## Problem

A model silicon MOS crossbar holds $n\times n$ spin qubits, with $n$ = 32 and rows and columns numbered from 0. One step selects a set of rows and a set of columns, applies the π pulse $G=-i\sigma_x$ at each intersection (together a *rectangle*), and does nothing elsewhere. A full-array pulse must reach each off-diagonal qubit once and leave the diagonal unpulsed. Find the least number of steps, and compare with pulsing the diagonal alone.

The pattern matrix $M$ has entries 1 at targets and 0 elsewhere. Here $M=J-I$, with $J$ the all-ones matrix and $I$ the identity, giving $n(n-1)$ = 992 targets.

## Wrong attempt

**This attempt is incorrect.**

1. Write the row and column numbers with $m$ = 5 bits.
2. For each bit position take two steps: rows with bit 0 against columns with bit 1, then the reverse.
3. Unequal numbers differ in some bit, so every target lies in a rectangle, while no diagonal site does.
4. The rectangles cover the pattern and therefore realise it.

**Wrong answer:** $2m$ = 10 steps suffice.

## Symptom

Each step pulses $(n/2)^2$ qubits, so the schedule delivers 2560 pulses to 992 targets. Site $(0,3)$, whose labels differ in two bits, is pulsed twice. Since $G^2$ is the identity up to a phase, its spin is not flipped.

## Faulty line

Line 4 allows overlapping rectangles: it combines them by logical OR, as though $1+1=1$. Pulse counts add, so the rectangles must *partition* the targets.

## Mended derivation

Let the 0-1 column vectors $u_s$ and $v_s$ mark the rows and columns selected in step $s$. After $k$ steps the matrix of pulse counts is

$$N=\sum_{s=1}^{k}u_sv_s^{\mathsf T},$$

and the task demands $N=M$. Each term has rank at most 1, and rank is subadditive, so

$$k\ge\operatorname{rank}_{\mathbb R}M.$$

The matrix $J-I$ has eigenvalue $n-1$ on the uniform vector and $-1$ on the $n-1$ dimensions orthogonal to it. Its rank is therefore $n$. Selecting one row $i$ per step, with all columns except $i$, attains the bound:

**Correct answer:** $k_{\min}=n$ = 32 steps.

Letting pairs of pulses cancel gains nothing here. If $N\equiv M \pmod 2$, then $\det N$ has the parity of $\det M=(-1)^{n-1}(n-1)$, which is odd for even $n$. Thus $N$ still has rank $n$.

The diagonal pattern $I$ also has rank $n$ and needs $n$ steps, one per site. The unbroken pattern $J$ has rank 1 and takes one step.

## Size of the error

The attempt claims 22 steps too few; the true minimum is 3.2 times its answer.

The rank bound, attained by pulsing one row per step, gives $k_{\min}=n$, plotted here against the array side $n$ together with the attempt's $2m=2\log_2 n$, which is its step count when $n$ is a power of two. The two counts agree at $n=4$, but the minimum then grows linearly and the overlapping cover only logarithmically, reaching 32 and 10 steps for this array. The larger the array, the further the attempt falls short.

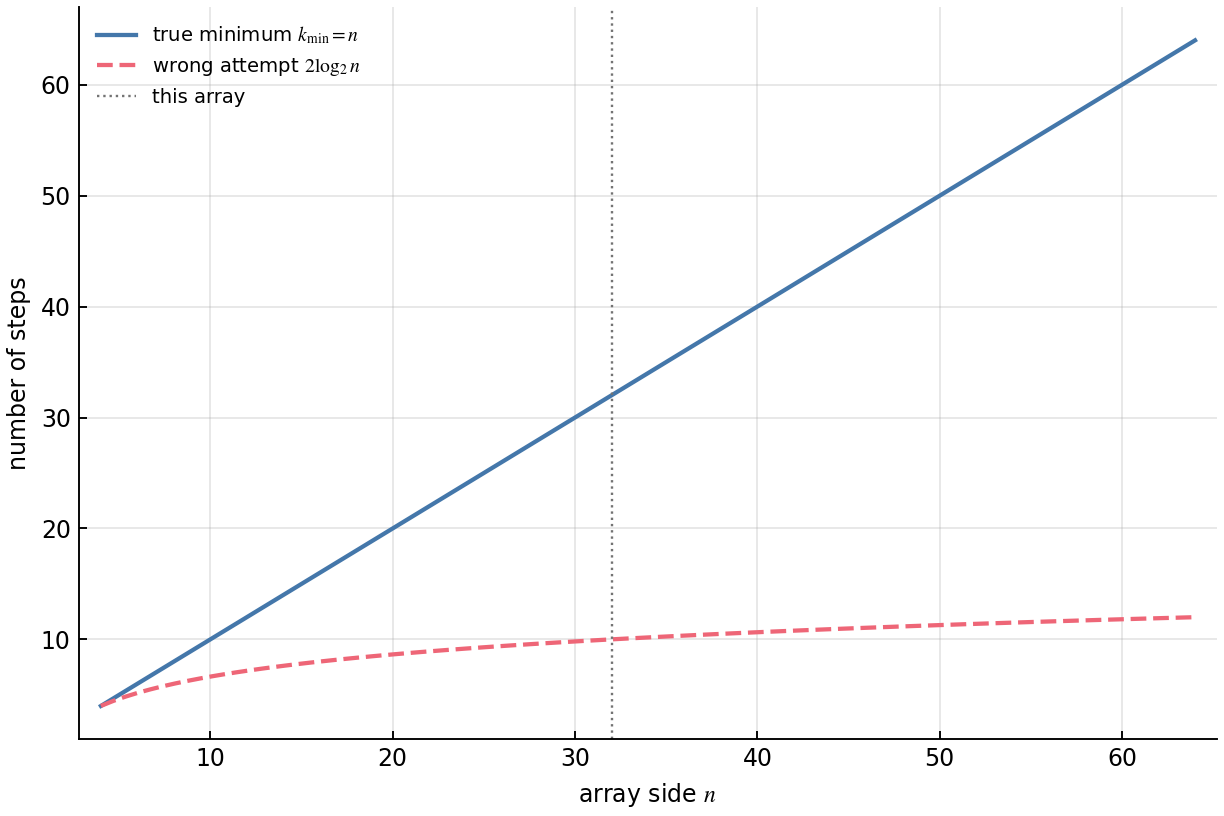

In its schedule, a site whose labels differ in $d$ bits receives $d$ pulses, and there are $n\binom{m}{d}$ such sites:

| Pulses $d$ | Sites | Net gate, up to a phase |
|---|---|---|
| 0 | 32 | identity, as required |
| 1 | 160 | $G$ |
| 2 | 320 | identity |
| 3 | 320 | $G$ |
| 4 | 160 | identity |
| 5 | 32 | $G$ |

Thus 832 targets are pulsed more than once. Of these, 480 end unflipped, which is 48.4% of all targets.